# Optimum sizing with fixed side loads

## The path and the claim

**On the delay of one stage.** A path has $N\ge2$ gates. Gate $i$ has input capacitance $C_i$, which measures its size. Its output node carries $b_i$ identical copies of gate $i+1$ and a fixed capacitance $W_i\ge0$, the side load. Scaling all transistor widths of a gate by one factor is taken to multiply its capacitances by that factor and to divide its resistance by it. Its effective resistance can then be written $R_i=g_i\tau/C_i$, and its own output capacitance $p_iC_i/g_i$. Here $\tau$ is the product of resistance and input capacitance of an inverter; the logical effort $g_i>0$ and the parasitic delay $p_i$ do not depend on size. The stage delay is taken as $R_i$ times the whole capacitance on the output node, for either edge, with any threshold factor absorbed in $R_i$. In units of $\tau$ it is

$$d_i=g_i\,\frac{b_iC_{i+1}+W_i}{C_i}+p_i .$$

**On what is held fixed.** The number of stages, the gate types, the branching factors $b_i$, the side loads, the input capacitance $C_1$ and the final load $C_{N+1}$ are given. The unknowns are $C_2,\dots,C_N$, each free to take any positive value.

**On two meanings of "effort".** The effort of a stage splits into a part due to the gates it drives and a part due to its side load:

$$e_i=\frac{g_ib_iC_{i+1}}{C_i},\qquad w_i=\frac{g_iW_i}{C_i},\qquad f_i=e_i+w_i .\tag{1}$$

Call $e_i$ the gate effort, $w_i$ the wire effort and $f_i$ the full effort. Stage delays are taken to add, so the path delay is

$$D=P+S,\qquad P=\sum_{i=1}^Np_i,\qquad S=\sum_{i=1}^N(e_i+w_i).\tag{2}$$

Since $P$ is fixed, the task is to minimise $S$.

**On the statement to be proved.** There is a single sizing of least delay, and it is the one that satisfies

$$\boxed{\;\frac{g_{i-1}b_{i-1}C_i}{C_{i-1}}=\frac{g_i\,(b_iC_{i+1}+W_i)}{C_i}\;}\qquad i=2,\dots,N.\tag{3}$$

In short, $e_{i-1}=f_i$: the effort that a stage spends on the next gate alone equals the full effort of that next gate. Without branching this reads $g_{i-1}C_i/C_{i-1}=g_i(C_{i+1}+W_i)/C_i$. Adding $w_{i-1}$ to both sides of (3) gives

$$f_{i-1}=f_i+w_{i-1}=f_i\left(1+\frac{W_{i-1}}{b_{i-1}C_i}\right).\tag{4}$$

The full effort therefore stays level across an internal node without side load and steps down across an internal node with one.

**On why a wire on an internal node cannot be counted as branching.** In the product of the gate efforts the unknown sizes cancel:

$$\prod_{i=1}^Ne_i=\frac{C_{N+1}}{C_1}\prod_{i=1}^Ng_ib_i\equiv F .\tag{5}$$

The product of the full efforts is $F\prod_i\left[1+W_i/(b_iC_{i+1})\right]$. Positive numbers with a fixed product have their least sum when they are equal, but with a wire on an internal node ($W_i>0$ for some $i<N$) this second product is not fixed: it falls when the gate behind that wire is enlarged. The effective branching factor $b_i+W_i/C_{i+1}$ of such a node contains an unknown size, so it does not meet the premise of the equal-effort argument.

## First route: differentiate and prove convexity

**On the choice of variable.** Put $x_i=\ln(C_i/C_1)$. The unknowns $x_2,\dots,x_N$ then range over all real numbers, while $x_1=0$ and $x_{N+1}$ are fixed. The efforts become

$$e_i=g_ib_i\exp(x_{i+1}-x_i),\qquad w_i=\frac{g_iW_i}{C_1}\exp(-x_i).$$

**On whether a minimum exists.** Take any sizing, with effort sum $S_0$, and consider all sizings with $S\le S_0$. No term of $S$ is negative, so each of them has $e_i\le S_0$ for every $i$. This can be read in two directions:

$$C_{i+1}\le\frac{S_0}{g_ib_i}\,C_i,\qquad C_i\ge\frac{g_ib_i}{S_0}\,C_{i+1}.$$

The first form, applied forward from the fixed $C_1$, bounds every size from above. The second, applied backward from the fixed $C_{N+1}$, bounds every size away from zero. The set $S\le S_0$ is thus closed and bounded in the $x_i$, and the continuous function $S$ attains a minimum on it. That is a minimum over all sizings. The variables have no boundary, so every partial derivative vanishes there.

**On which terms contain the size.** The capacitance $C_i$ appears in two stages, as part of the load of stage $i-1$ and as the drive of stage $i$:

$$S=\frac{g_{i-1}(b_{i-1}C_i+W_{i-1})}{C_{i-1}}+\frac{g_i(b_iC_{i+1}+W_i)}{C_i}+\text{terms without }C_i .$$

Differentiating with the other sizes held fixed gives

$$\frac{\partial S}{\partial x_i}=C_i\frac{\partial S}{\partial C_i}=\frac{g_{i-1}b_{i-1}C_i}{C_{i-1}}-\frac{g_i(b_iC_{i+1}+W_i)}{C_i}=e_{i-1}-f_i .\tag{6}$$

Setting this to zero yields (3).

**On the wire that drops out.** The two side loads enter (6) differently. The time that gate $i-1$ spends charging $W_{i-1}$ does not change with $C_i$, so that load disappears on differentiation. The time that gate $i$ spends charging $W_i$ is proportional to $1/C_i$, so that load stays. Solving (3) for the size gives

$$C_i=\sqrt{\frac{g_i\,C_{i-1}\,(b_iC_{i+1}+W_i)}{g_{i-1}b_{i-1}}}.$$

For $i\ge3$ the upstream wire $W_{i-1}$ still acts on $C_i$, through the value that $C_{i-1}$ takes in its own equation.

**On why the stationary point is the minimum.** Move along a straight line $x_i+sz_i$, with $z_1=z_{N+1}=0$. Then $e_i$ is multiplied by $\exp[s(z_{i+1}-z_i)]$ and $w_i$ by $\exp(-sz_i)$, so at any point of the line

$$\frac{d^2S}{ds^2}=\sum_{i=1}^N\left[e_i\,(z_{i+1}-z_i)^2+w_i\,z_i^2\right].\tag{7}$$

Every $e_i$ is positive. For the sum to vanish all the $z_i$ must be equal, and $z_1=0$ then makes them all zero. Hence $S$ is strictly convex in the $x_i$. Along the line joining two distinct stationary points the slope would be zero at both ends yet strictly increasing, which is impossible. Equation (3) therefore has a single solution, the global minimum. This completes the first derivation.

**On the cost of missing the optimum.** Multiply one optimal size $C_i$ by $k$ and leave the others. The terms $e_{i-1}$ and $f_i$, which were equal, become $kf_i$ and $f_i/k$, so

$$\Delta D=f_i\left(k+\frac1k-2\right)=f_i\,\frac{(k-1)^2}{k}.\tag{8}$$

Doubling the gate and halving it both cost $f_i/2$.

**On the cost of more wire.** By (7) the matrix of second derivatives is positive definite, so the implicit function theorem makes the optimal sizes differentiable in $W_i$. In the chain rule their changes are multiplied by the derivatives (6), which vanish. What remains is

$$\frac{dD_{\min}}{dW_i}=\frac{g_i}{C_i}=\frac{R_i}{\tau}.\tag{9}$$

To first order, added wire costs the same delay whether or not the path is resized.

## Second route: bound the delay by an inequality

**On the inequality used.** This route takes no derivative and uses no result of the first. The weighted inequality of arithmetic and geometric means states that, for positive terms $T_k$ and positive weights $\lambda_k$ with sum 1,

$$\sum_kT_k=\sum_k\lambda_k\,\frac{T_k}{\lambda_k}\;\ge\;\prod_k\left(\frac{T_k}{\lambda_k}\right)^{\lambda_k}.$$

Equality holds if and only if all the ratios $T_k/\lambda_k$ are equal. Their common value is then the sum itself, so each weight is its term's share of the sum.

**On giving each wire its own weight.** Assign a weight $\alpha_i>0$ to $e_i$ and a weight $\beta_i>0$ to $w_i$, with $\sum_i(\alpha_i+\beta_i)=1$. Where $W_i=0$, put $\beta_i=0$ and omit the corresponding factor. For every sizing,

$$S\ge\prod_{i=1}^N\left(\frac{e_i}{\alpha_i}\right)^{\alpha_i}\left(\frac{w_i}{\beta_i}\right)^{\beta_i}.\tag{10}$$

**On making the sizes cancel.** By (1), an unknown $C_i$ stands in the numerator of $e_{i-1}$ and in the denominators of $e_i$ and $w_i$. Its exponent on the right of (10) is $\alpha_{i-1}-\alpha_i-\beta_i$. Call the weights balanced if

$$\alpha_{i-1}=\alpha_i+\beta_i,\qquad i=2,\dots,N.\tag{11}$$

For balanced weights all the unknowns cancel, and (10) becomes

$$S\ge L=\frac{C_{N+1}^{\,\alpha_N}}{C_1^{\,\alpha_1+\beta_1}}\prod_{i=1}^N\left(\frac{g_ib_i}{\alpha_i}\right)^{\alpha_i}\left(\frac{g_iW_i}{\beta_i}\right)^{\beta_i}.\tag{12}$$

Summing (11) gives $\alpha_1=\alpha_N+\beta_2+\dots+\beta_N$, so the units of capacitance cancel as well. Each balanced set of weights supplies a number $L$ below which no sizing can go.

**On where the sizing condition appears.** A sizing reaches the bound if and only if $e_i=\alpha_iS$ and $w_i=\beta_iS$ for all $i$. Multiplying (11) by $S$ then gives

$$e_{i-1}=e_i+w_i,$$

which is (3). Conversely, suppose that a sizing satisfies (3). Its own shares $\alpha_i=e_i/S$ and $\beta_i=w_i/S$ sum to 1 and are balanced. With these weights its effort sum equals $L$, while every other sizing has $S\ge L$. A sizing that satisfies (3) is therefore a global minimum.

**On whether the bound can be reached.** It remains to construct such a sizing. Choose a trial value $t>0$ for the last full effort, so that $f_N=t$ and $C_N=g_N(b_NC_{N+1}+W_N)/t$. Then work backward for $i=N,\dots,2$, using (3) and its consequence (4):

$$C_{i-1}=\frac{g_{i-1}b_{i-1}C_i}{f_i},\qquad f_{i-1}=f_i\left(1+\frac{W_{i-1}}{b_{i-1}C_i}\right).\tag{13}$$

This meets every condition (3), but ends on an input capacitance $\hat C_1(t)$ that need not be the prescribed one.

As $t$ rises, $f_N$ rises and $C_N$ falls. If $f_i$ rises and $C_i$ falls, (13) shows that $f_{i-1}$ rises and $C_{i-1}$ falls. By induction $\hat C_1(t)$ is continuous and strictly decreasing. The same induction gives the limits: for $t\to0$ all full efforts tend to zero and all computed sizes to infinity, and for $t\to\infty$ the reverse holds. By the intermediate value theorem, a single $t$ gives $\hat C_1(t)=C_1$. The bound is reached.

**On uniqueness.** Any other minimising sizing has the same $S$, so it reaches the same bound with the same weights. The equality condition gives it the same gate efforts $e_i=\alpha_iS$. These fix every ratio $C_{i+1}/C_i$, and $C_1$ is given, so the two sizings coincide. This completes the second derivation.

**On recovering equal efforts.** With $m$ nonzero side loads there are $N+m$ weights. They obey $N-1$ balance conditions and one normalisation, which leaves $m$ free. For $m=0$ the weights are forced to be $\alpha_i=1/N$, and (12) gives $S\ge NF^{1/N}$, reached when every effort equals $F^{1/N}$. Each side load adds one share of the delay that has to be solved for.

## Both routes on a predecode line

**On the circuit.** A model decoder splits six address bits into two groups of three. Stage 1 is an inverter that drives one address literal into $b_1$ = 4 three-input NAND gates. Each NAND (stage 2) drives a predecode line with $W_2=W$ = 60 fF of wire and $b_2$ = 8 two-input NOR gates. Each NOR (stage 3) drives one inverter (stage 4), which drives an active-low select line. Thus $b_3=b_4=1$, and the other side loads are zero. Assume $C_1$ = 10 fF, a select-line load $C_5$ = 50 fF and $\tau$ = 4 ps. All the numbers below belong to this model.

**On the gate parameters.** Assume that a pMOS transistor needs $\rho$ = 2 times the width of an nMOS transistor for the same resistance, that series resistances add, and that capacitance is proportional to width. For the drive of an inverter of total width $1+\rho$, a NAND input needs width $3+\rho$ and a NOR input $1+2\rho$. Hence $g_1=g_4=1$, $g_2=(3+\rho)/(1+\rho)$ = 1.67 and $g_3=(1+2\rho)/(1+\rho)$ = 1.67. The drains on the output node have total widths $3(1+\rho)$ in the NAND and $2(1+\rho)$ in the NOR. With an assumed inverter parasitic delay $p_{\rm inv}$ = 1, the path has $P=(1+3+2+1)\,p_{\rm inv}$ = 7.

**On solving by the first route.** Two products of efforts are independent of the sizes: $F=e_1e_2e_3e_4$ = 444, and

$$A=e_1w_2=\frac{g_1g_2b_1W}{C_1},$$

which is 40. The three conditions (3) read $f_1=f_2$, $e_2=f_3$ and $f_3=f_4$. Write $u$ for the full effort of the two stages ahead of the wire and $v$ for that of the two behind it. Then $e_1=u$, $e_2=e_3=e_4=v$ and $w_2=u-v$, so

$$uv^3=F,\qquad u(u-v)=A,\qquad S_{\min}=2(u+v).\tag{14}$$

Eliminating $v$ leaves

$$u^{2/3}\left(u^{4/3}-F^{1/3}\right)=A .$$

The left side is negative for $0<u<F^{1/4}$ and rises from zero without bound beyond that point, so there is one root. It is $u$ = 8.47, with $v$ = 3.74. The sizes follow from (1):

$$C_2=\frac{uC_1}{g_1b_1},\qquad C_4=\frac{g_4C_5}{v},\qquad C_3=\frac{g_3C_4}{v}.$$

The NOR gates put 47.6 fF on the line, and the effort steps down across it by the factor $1+W/(b_2C_3)$ = 2.26, as (4) requires. By (9), added wire costs 0.315 ps per fF.

**On which gates grow.** More wire raises $A$, hence raises $u$ and lowers $v$. All three sizes then increase, including those of the two gates behind the wire. The stronger NAND makes each unit of NOR input capacitance cheaper in delay, so the balance (6) moves toward a larger NOR.

**On solving by the second route.** The balance conditions (11) give $\alpha_2=\alpha_3=\alpha_4=a$ and $\alpha_1=a+\beta$, where $\beta=\beta_2$. Normalisation gives $4a+2\beta=1$, so $0<\beta<1/2$. The bound is

$$L(\beta)=\frac{F^{a}A^{\beta}}{(a+\beta)^{a+\beta}\,a^{3a}\,\beta^{\beta}},\qquad a=\frac{1-2\beta}{4}.$$

The simple choice $\beta=a=1/6$ needs no root finding and shows that no sizing has $S$ below $3^{1/3}6^{2/3}(FA)^{1/6}$ = 24.33. The largest bound lies at $\beta$ = 0.193 and equals 24.42. This agrees with $2(u+v)$ = 24.42, and the best weight is the wire's share $(u-v)/S_{\min}$. The backward construction (13) gives $t$ = 3.74, which is $v$.

**On two other sizings.** Sizing as though the wire were absent sets every gate effort to $f_0=F^{1/4}$. The wire then adds $A/f_0$ to the NAND stage, so $S=4f_0+A/f_0$. Alternatively, force all four full efforts to a common value $f_{\rm eq}$. Since $f_1f_2=e_1e_2+A$ and $e_1e_2=F/(f_3f_4)$, this requires $f_{\rm eq}^2=F/f_{\rm eq}^2+A$, so

$$f_{\rm eq}^2=\frac{A+\sqrt{A^2+4F}}{2},\qquad S=4f_{\rm eq}.$$

In the table every delay includes the wire.

| Quantity | Optimum | Sized without wire | Equal full efforts |
|---|---|---|---|
| $C_2$ (fF) | 21.2 | 11.5 | 17.5 |
| $C_3$ (fF) | 5.94 | 3.95 | 1.70 |
| $C_4$ (fF) | 13.4 | 10.9 | 7.14 |
| $f_1$ | 8.47 | 4.59 | 7.00 |
| $f_2$ | 8.47 | 13.3 | 7.00 |
| $f_3=f_4$ | 3.74 | 4.59 | 7.00 |
| Delay $\tau D$ (ps) | 125.7 | 136.3 | 140.1 |

Ignoring the wire lengthens the delay by 8.4 percent. Forcing equal full efforts lengthens it by 11 percent, which in this model is worse. Equation (6) shows the fault of that sizing: with $f_2=f_3$, the derivative $\partial S/\partial x_3=e_2-f_3=-w_2$ is negative, so enlarging the NOR shortens the path.

How much do the two other sizings lose as the wire load changes? The plot shows the delay $\tau D$ of all three against $W$, with the gate types, the branching, $C_1$ = 10 fF, $C_5$ = 50 fF and $\tau$ = 4 ps held fixed. They coincide at $W=0$ and both alternatives then fall steadily behind the optimum, with equal full efforts the worse choice up to about 179 fF and ignoring the wire, whose delay grows linearly in $W$, the worse one beyond.

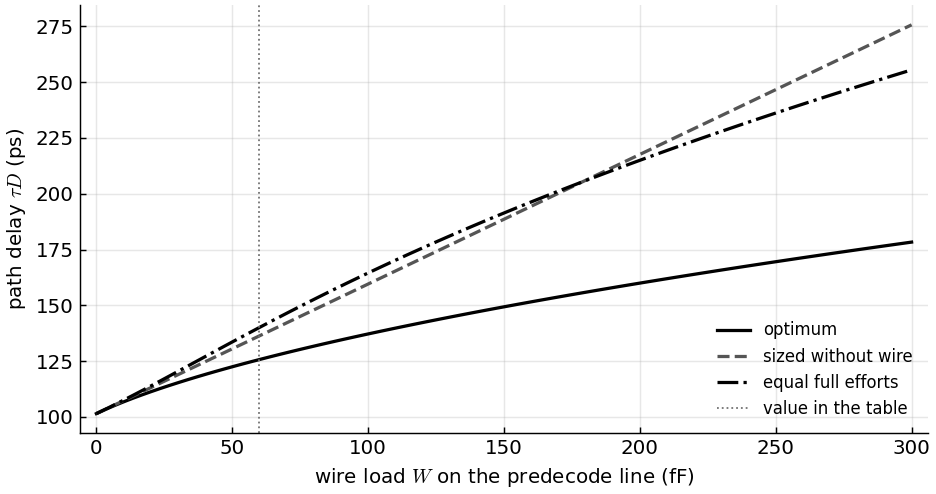

## What each route assumes

**On the shared premises.** Both routes start from (1) and (2). Stage delays add and do not depend on the input slope. The $g_i$ and $p_i$ are independent of size, the copies on a branch are scaled together, and each side load is a lumped capacitance independent of all sizes. The stage count and both end capacitances are fixed. The quantity minimised is the delay of this one path, with no constraint on area or energy.

**On the premises of the first route.** To make (3) necessary, it needs a differentiable delay and sizes that can move both up and down from the optimum. To make (3) sufficient and its solution unique, it uses strict convexity in the logarithms of the sizes. If a gate sits at an imposed minimum size, it can move upward alone. Optimality then requires (6) to be non-negative, and the condition for that gate becomes $e_{i-1}\ge f_i$.

**On the premises of the second route.** It needs $S$ to be a sum of positive terms, each a product of powers of the sizes. Positivity permits the inequality of the means, and the power form lets the sizes cancel. The bound (12) holds for every sizing, and hence also for any discrete set of available cells. Continuous sizes enter at the construction (13), where the bound is shown to be reached.

**On the premise of a wire without resistance.** Insert a lumped resistance $r$ between the side load $W_{i-1}$ and the gates it feeds, and count its delay as $r$ times the capacitance behind it. Then $S$ gains the term $q=rb_{i-1}C_i/\tau$. In the first route this adds $q$ to (6). In the second it takes a weight of its own, which joins $\alpha_{i-1}$ on the left of (11). Both give

$$e_{i-1}+q=f_i ,$$

and (3) is the case $r=0$.